When the uniform anisotropy resists the ripple: a correction to K2 in stepped CoFeB/MgO films

A lateral fluctuation of the first-order anisotropy produces a second-order anisotropy. For a local anisotropy K + k cos(qx) and exchange stiffness A, the leading result is

K2 = k²/(2Aq²), K1 = K − k²/(2Aq²).

Two ratios must be small for this to hold: k/(Aq²) and K/(Aq²). The second is the subject here. It expresses the assumption that exchange alone resists the ripple of the magnetization, while the uniform anisotropy K does not. The sections below locate this assumption, derive the first correction when it is dropped, and evaluate that correction for a model CoFeB/MgO film with atomic steps.

1. Conventions and model

The angle θ is measured from the film normal. The magnetization turns in one plane that contains the normal, is uniform through the thickness, and varies along x with the period of the anisotropy pattern. The exchange energy density is A(dθ/dx)². Positive K favors the normal. The effective energy density is written as

w = K1 sin²Θ + K2 sin⁴Θ + K3 sin⁶Θ,

where Θ is the mean of θ. Dipolar energy enters through its local thin-film part, the shape anisotropy; nonlocal dipolar terms are set to zero.

Let the film have local thickness t(x), mean thickness t₀, interface anisotropy Ks per area and saturation magnetization Ms. With Kd = μ₀Ms²/2, and without a constant, the energy per area is

(Ks − Kd t) sin²θ + A t (dθ/dx)².

Let ⟨…⟩ denote an average over the film volume, so that each position counts in proportion to t. Dividing the total energy by the volume gives

w = ⟨(Ks/t − Kd) sin²θ + A(dθ/dx)²⟩.

The volume average of Ks/t is Ks/t₀. The uniform part of the anisotropy is therefore

K = Ks/t₀ − Kd.

Now let terraces of equal length L alternate between the thicknesses t₀ + h/2 and t₀ − h/2, where h is the step height. To first order in η = h/(2t₀), the anisotropy alternates between K − k and K + k, with

k = Ks h/(2t₀²).

The ripple is of first order in η, so its exchange energy is already of second order. Thickness weighting inside that term then enters at higher order. A shift by one terrace exchanges thick and thin terraces and leaves the energy unchanged, so the energy is even in η. The energy of section 2 keeps all terms of order η² and leaves out those of order η⁴ and higher. Each term in it that contains the ripple is of second order in η, so to the retained order its volume average can be evaluated as an ordinary average over x. Of the terms of order η², the corrected coefficients keep those up to first order in K/(Aq²).

2. Where the assumption enters

Write the local anisotropy as K + k g(x), where g is a periodic function of zero mean. First take g = cos(qx); the terraces follow in section 4. Set θ = Θ + δ(x) with ⟨δ⟩ = 0 and expand:

sin²(Θ + δ) = sin²Θ + δ sin 2Θ + δ² cos 2Θ + …

Up to second order in the fluctuation, the energy is

w = K sin²Θ + A⟨(dδ/dx)²⟩ + K cos 2Θ ⟨δ²⟩ + k sin 2Θ ⟨gδ⟩.

Each term has a clear role:

- The last term drives the ripple. Regions with g > 0 favor the normal more than the average does.
- The exchange term resists the ripple.
- The term K cos 2Θ ⟨δ²⟩ is the curvature of the uniform anisotropy energy. It resists the ripple for positive K cos 2Θ and assists it for negative K cos 2Θ.

The leading result follows when this curvature term is dropped. That is the assumption under study. It compares K with Aq², so a small k does not by itself justify it.

3. The first correction for a cosine

The drive contains one harmonic, so the minimizing ripple is δ = d cos(qx). The averages of cos² and sin² are both 1/2, and the ripple energy becomes

w₂ = ½(Aq² + K cos 2Θ)d² + ½k d sin 2Θ.

For |K| < Aq² the coefficient of d² is positive at every Θ. The minimum lies at

d = −k sin 2Θ / [2(Aq² + K cos 2Θ)],

and its energy is

w₂ = −k² sin² 2Θ / [8(Aq² + K cos 2Θ)].

Define κ = k²/(2Aq²) and ε = K/(Aq²). Since sin² 2Θ = 4 sin²Θ cos²Θ,

w₂ = −κ sin²Θ cos²Θ / (1 + ε cos 2Θ).

At ε = 0 this is −κ(sin²Θ − sin⁴Θ). It lowers K1 by κ and creates K2 = κ, which is the leading result.

To first order in ε, the denominator contributes a factor 1 − ε cos 2Θ. With cos 2Θ = 1 − 2 sin²Θ, the added energy is

κε(sin²Θ − sin⁴Θ)(1 − 2 sin²Θ) = κε(sin²Θ − 3 sin⁴Θ + 2 sin⁶Θ).

Collecting powers of sin Θ gives

K1 = K − κ(1 − ε)
K2 = κ(1 − 3ε)
K3 = 2κε.

The correction to K2 carries a factor 3. One part comes from the stiffness at the normal, which is Aq² + K instead of Aq². The other two parts come from the change of the stiffness with angle, which also creates the sixth-power term K3.

Three angles help in reading the result. At Θ = π/4 the curvature of the uniform anisotropy vanishes, and the leading ripple energy −κ/4 is unchanged. At Θ = 0 and Θ = π/2 the drive vanishes, and so does the ripple energy. The energy difference between these two directions therefore remains K. For rotation with the assumed periodicity and positive K, this difference is also the barrier per volume as long as the energy rises monotonically from Θ = 0 to Θ = π/2.

4. The same correction for atomic terraces

For terraces g is +1 or −1. Consider one with g = +1 between x = 0 and x = L. The ripple changes sign from one terrace to the next, so it vanishes at the steps. Without the curvature term, minimizing the energy gives

A d²δ/dx² = ½k sin 2Θ,

with the solution

δ₀ = −½(k/A) sin Θ cos Θ x(L − x).

The average of x(L − x) over the terrace is L²/6. At the minimum of a quadratic energy with a linear drive, the energy is half the drive term:

w₂ = ½k sin 2Θ ⟨gδ₀⟩ = −κ_L sin²Θ cos²Θ, where

κ_L = k²L²/(12A).

This has the same angular form as before, with κ replaced by κ_L.

Now restore the curvature term. The leading energy is stationary at δ₀, so the first change of its minimum is the added term evaluated on δ₀, namely K cos 2Θ ⟨δ₀²⟩. The average of x²(L − x)² is L⁴/30. The result is

K cos 2Θ ⟨δ₀²⟩ = κ_L p sin²Θ cos²Θ cos 2Θ, with p = KL²/(10A).

The coefficients for terraces follow from those for the cosine by replacing κ with κ_L and ε with p:

K1 = K − κ_L(1 − p)
K2 = κ_L(1 − 3p)
K3 = 2κ_L p.

The leading K2 grows as L², and its relative correction also grows as L². Longer terraces give the ripple more room, but they also weaken exchange relative to the uniform anisotropy.

5. The next term as a check on size

The terrace problem can be solved with the curvature term kept in full. For C = K cos 2Θ > 0 the ripple on a terrace with g = +1 is

δ = −(k sin 2Θ/(2C)) [1 − cosh(r(x − L/2))/cosh(rL/2)], with r = √(C/A).

Averaging it multiplies the leading ripple energy by

S = 3(1 − tanh(a)/a)/a², with a = rL/2.

Here a² = (5/2)p cos 2Θ. Expansion of tanh gives

S = 1 − p cos 2Θ + c p² cos² 2Θ + …, with c = 85/84 ≈ 1.012.

The same power series holds for negative C. The second term agrees with section 4. The third adds 5c p² κ_L to K2, because the coefficient of sin⁴Θ in −(sin²Θ − sin⁴Θ)(1 − 2 sin²Θ)² is 5. This term measures what the first correction leaves out at the next order in p.

6. Numbers for a model CoFeB/MgO film

The following parameters are assumed for the model:

Saturation magnetization: Ms = 10⁶ A/m
Interface anisotropy: Ks = 8 × 10⁻⁴ J/m²
Exchange stiffness: A = 1.5 × 10⁻¹¹ J/m
Mean thickness: t₀ = 1.1 nm
Step height: h = 0.2 nm

The terrace length is first set to L = 10 nm. The numbers below belong to this local model.

The shape term is Kd = 6.28 × 10⁵ J/m³. Subtracting it from Ks/t₀ leaves K = 9.90 × 10⁴ J/m³. The steps give η = 0.0909 and k = 6.61 × 10⁴ J/m³.

The fundamental wave number of the terrace pattern is q = π/L. The two ratios are then

k/(Aq²) = 0.0447
K/(Aq²) = 0.0668.

The leading second-order anisotropy is κ_L = 2430 J/m³. With p = 0.0660, the first correction lowers K2 by 19.8 percent, to 1950 J/m³. The correction also creates K3 = 320 J/m³. The relative change of K2 is larger than either of the two ratios above.

The table repeats the calculation for three terrace lengths. The last column gives the next term, 5c p², as a percentage of κ_L.

L (nm) | leading K2 (J/m³) | first correction (%) | corrected K2 (J/m³) | next term (%)
5 | 607 | −4.95 | 577 | +0.138
10 | 2430 | −19.8 | 1950 | +2.20
15 | 5460 | −44.5 | 3030 | +11.1

For positive K, a tolerance τ on the first relative correction to K2 sets a terrace length

L_τ = √(10Aτ/(3K)).

For τ = 10 percent, the model gives L_τ = 7.11 nm. On shorter terraces the first correction stays below the tolerance.

The leading K2 pulls away from the other two curves as the terraces lengthen, while the first correction lowers K2 slightly too far, so that the result with the curvature term kept in full lies between them. All three are mean-angle coefficients for the model film with t₀ = 1.1 nm and h = 0.2 nm; the full one is the coefficient of sin⁴Θ when the leading ripple energy, multiplied by S, is expanded in powers of sin Θ. The vertical line marks L_τ for the tolerance of 10 percent.

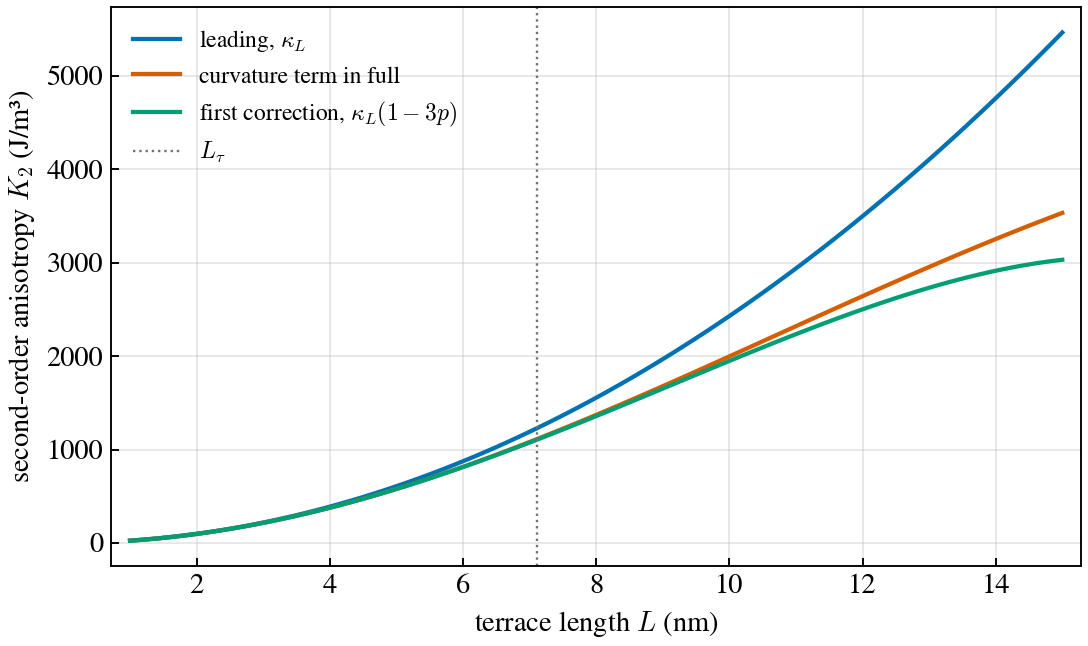

The sign of the first correction to K2 is opposite to the sign of K. Take a model film of assumed mean thickness 1.4 nm and leave the other parameters unchanged, with L = 10 nm. Then K = −5.69 × 10⁴ J/m³, which favors the film plane. Its ratio p is negative, and the first correction raises K2 by 11.4 percent.

7. What a hard-axis loop reads

A magnetization loop records a component of the moment, while the coefficients above describe the energy as a function of the mean angle. The ripple shortens the mean moment, so the two descriptions differ at the order of the correction.

Take positive K and apply a field H in the film plane, within the plane of rotation. Let m = ⟨sin θ⟩ be the normalized moment along the field. To second order in the ripple,

m = sin Θ (1 − ½⟨δ²⟩).

Solving for sin²Θ gives

K sin²Θ = K m² + K m²⟨δ²⟩.

At fixed m, the second term joins the curvature term K(1 − 2m²)⟨δ²⟩ from section 2. Their sum is K(1 − m²)⟨δ²⟩. In the first correction, the factor cos 2Θ is therefore replaced by 1 − m²:

κ_L p(m² − m⁴)(1 − m²) = κ_L p(m² − 2m⁴ + m⁶).

In the expansion w = K1 m² + K2 m⁴ + K3 m⁶, the loop coefficients are

K1 = K − κ_L(1 − p)
K2 = κ_L(1 − 2p)
K3 = κ_L p.

Minimizing w − μ₀MsHm gives the equation of the loop below saturation:

μ₀MsH = 2K1 m + 4K2 m³ + 6K3 m⁵.

For the film with L = 10 nm, the loop value is K2 = 2110 J/m³, against 1950 J/m³ in the mean-angle expansion. Both describe the same film. A quoted K2 at this accuracy must state which variable was used.

The loop equation also gives a route from a loop to the fluctuation amplitude:

Step 1. Integrate μ₀MsH over m from 0 to 1. The result is K1 + K2 + K3 = K, because the ripple contributions cancel.

Step 2. Fit the loop with terms in m, m³ and m⁵. One quarter of the m³ coefficient is K2.

Step 3. With A and L known, compute p = KL²/(10A), then

k = √(12A K2/(L²(1 − 2p))).

If the factor 1 − 2p is omitted in step 3, the inferred amplitude is k√(1 − 2p). In the model film this is 6.83 percent too low.

8. Result in brief

The leading formula K2 = k²/(2Aq²) assumes that exchange alone resists the ripple. Restoring the uniform anisotropy changes it, to first order in K/(Aq²), to

K2 = [k²/(2Aq²)] [1 − 3K/(Aq²)]

for a cosine fluctuation, and to

K2 = [k²L²/(12A)] [1 − 3KL²/(10A)]

for equal terraces. Both formulas use the mean angle as variable. For the loop variable m, the factor 3 becomes 2. The premises are a small periodic fluctuation, magnetization uniform through the thickness, rotation in one plane, and local dipolar energy.